# Inferring beam and regrowth parameters from steady interface depths in P-doped Si

I measure depth $x$ downwards from the surface. The amorphous layer runs from $0$ to $x$, with crystal below. The model for the interface under a Si beam of flux $J$ is

$$\frac{dx}{dt}=J h_m e^{-(x-X_d)^2/(2s^2)}-v .$$

Here $h_m$ is the peak advance per unit fluence (a volume), $X_d$ the depth of that peak, $s$ its width and $v$ the thermal regrowth speed. My premises are a P concentration uniform over the depths used, so that $v$ does not depend on $x$, and a $v$ that is the same with the beam on or off.

## Which root do I read?

Setting $dx/dt=0$ and taking the logarithm gives, for $Jh_m>v$,

$$x_\pm=X_d\pm s\sqrt{2\ln(Jh_m/v)} .$$

The slope of $dx/dt$ at a root is $-v(x_\pm-X_d)/s^2$. It is negative at $x_+$, which is stable, and positive at the shallower $x_-$, which is unstable wherever it lies inside the sample. For $Jh_m<v$ there is no root. For $Jh_m=v$ the two merge at $X_d$, and an interface displaced to shallower depth keeps retreating, so no stable position exists.

I take every run to start with an amorphous layer deeper than $X_d$, hence deeper than $x_-$, and to last until the interface is steady. The readings are then values of $x_+$.

## Data

These values are made for the exercise. All runs are at 780 K.

| Sample | Flux ($\mathrm{cm^{-2}\,s^{-1}}$) | Steady depth (nm) |
|---|---|---|
| P-doped, run 1 | 6 × 10¹¹ | 118.1 |
| P-doped, run 2 | 3 × 10¹² | 156.8 |
| P-doped, run 3 | 1.5 × 10¹³ | 178.2 |
| undoped, run 0 | 3 × 10¹² | 168.1 |

With the beam off, the interface in a P-doped sample retreats by $w=$ 30.2 nm in $t=$ 600 s. Each depth reading has an independent standard error $\sigma=$ 0.5 nm, and $w$ is the difference of two further readings. I treat times and flux ratios as free of error.

## Inversion

Define the threshold flux $J_c=v/h_m$. On the stable branch

$$\ln J_i=\ln J_c+\frac{(x_i-X_d)^2}{2s^2},$$

so $\ln J$ is a parabola in $x$, and three points fix it. The fluxes have equal ratios, with $L=\ln(J_2/J_1)=\ln(J_3/J_2)=$ 1.61. With $d_1=x_2-x_1$ and $d_2=x_3-x_2$, subtracting neighbouring equations gives

$$\frac{L}{d_1}=\frac{x_1+x_2-2X_d}{2s^2},\qquad \frac{L}{d_2}=\frac{x_2+x_3-2X_d}{2s^2}.$$

Subtracting the first from the second removes $X_d$:

$$s^2=\frac{d_1d_2(d_1+d_2)}{2L(d_1-d_2)},\qquad X_d=\frac{x_1+x_2}{2}-\frac{s^2L}{d_1}.$$

Then $J_c=J_1e^{-(x_1-X_d)^2/(2s^2)}$. The beam-off run supplies $v=w/t$, and so $h_m=v/J_c$.

For the undoped sample I assume the same $h_m$, $X_d$ and $s$, but a different speed $v_0$. With $u_0=(x_0-X_d)/s$, its steady state gives $v_0=J_2h_me^{-u_0^2/2}$. The dopant enhancement is therefore

$$E=\frac{v}{v_0}=\frac{J_c}{J_2}\,e^{u_0^2/2}.$$

## How the errors carry through

Let $u_i=(x_i-X_d)/s=\sqrt{2\ln(J_i/J_c)}$ for the doped runs. Differentiating $x_i=X_d+su_i$ at fixed $J_i$ gives, to first order,

$$\frac{\delta x_i}{s}=\frac{\delta X_d}{s}+u_i\frac{\delta s}{s}-\frac{\delta\ln J_c}{u_i}.$$

Let $A$ be the matrix with rows $(1,\,u_i,\,-1/u_i)$. Its determinant is

$$\det A=-\frac{(u_2-u_1)(u_3-u_1)(u_3-u_2)}{u_1u_2u_3},$$

which is nonzero for distinct fluxes above threshold. The covariance of $(\delta X_d/s,\ \delta s/s,\ \delta\ln J_c)$ is thus

$$C=\frac{\sigma^2}{s^2}(A^TA)^{-1}.$$

For the enhancement,

$$\delta\ln E=u_0\frac{\delta x_0}{s}+g\cdot\Big(\frac{\delta X_d}{s},\frac{\delta s}{s},\delta\ln J_c\Big),\qquad g=(-u_0,\,-u_0^2,\,1),$$

so $\mathrm{Var}(\ln E)=u_0^2\sigma^2/s^2+gCg^T$. The beam-off readings are independent of the others, which gives

$$\mathrm{Var}(\ln v)=\frac{2\sigma^2}{w^2},\qquad \mathrm{Var}(\ln h_m)=\frac{2\sigma^2}{w^2}+C_{33},$$

$$\mathrm{Var}(\ln v_0)=\frac{2\sigma^2}{w^2}+\mathrm{Var}(\ln E).$$

## Inferred parameters

| Quantity | Value | Standard error |
|---|---|---|
| $X_d$ (nm) | 100.3 | 4.0 |
| $s$ (nm) | 29.9 | 1.4 |
| $J_c$ ($\mathrm{cm^{-2}\,s^{-1}}$) | 5.02 × 10¹¹ | 3.3 × 10¹⁰ |
| $v$ (nm/s) | 0.0503 | 0.0012 |
| $h_m$ ($\mathrm{nm^3}$) | 10.0 | 0.7 |
| $E$ | 2.19 | 0.10 |
| $v_0$ (nm/s) | 0.0229 | 0.0012 |

Putting $X_d$, $s$ and $J_c$ back into the steady-state equation reproduces the three doped depths, and all three lie deeper than $X_d$, as the stable branch requires.

Both curves have their minimum at $X_d=$ 100.3 nm, where the stable branch on the right meets the unstable one on the left. They show the flux that holds an interface steady at depth $x$ at 780 K, with $s=$ 29.9 nm and $h_m=$ 10.0 $\mathrm{nm^3}$ for both samples, and all four readings lie on the stable side. The undoped curve is lower by the factor $E=$ 2.19, so at equal flux its stable interface lies deeper.

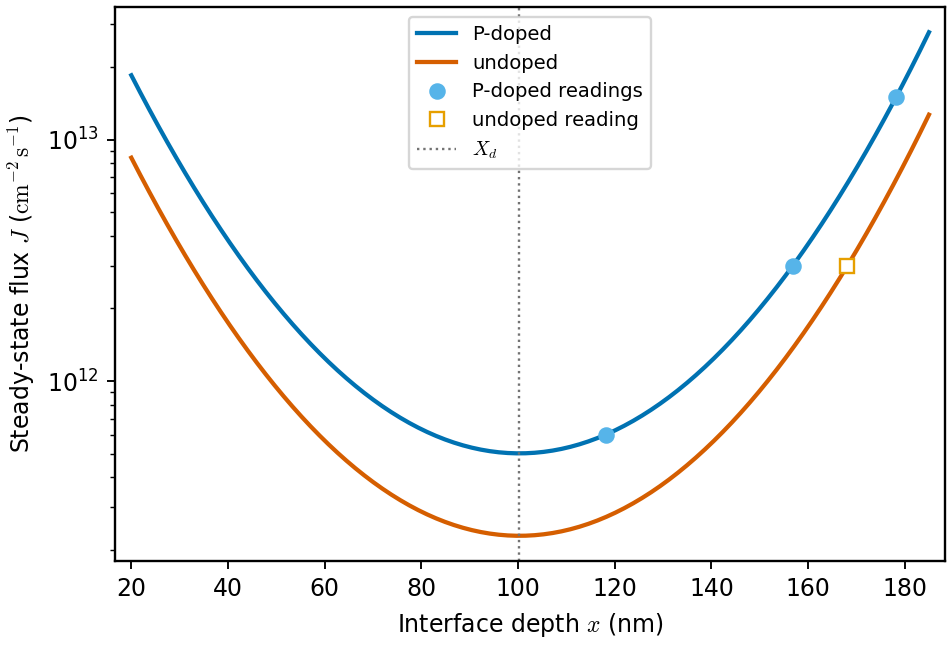

A calibration error that multiplies every flux by a common factor $k$ leaves $L$ unchanged, and with it $X_d$ and $s$. It multiplies $J_c$ by $k$ and divides $h_m$ by $k$. Since $E$ contains the ratio $J_c/J_2$, the enhancement and $v_0=v/E$ are unaffected.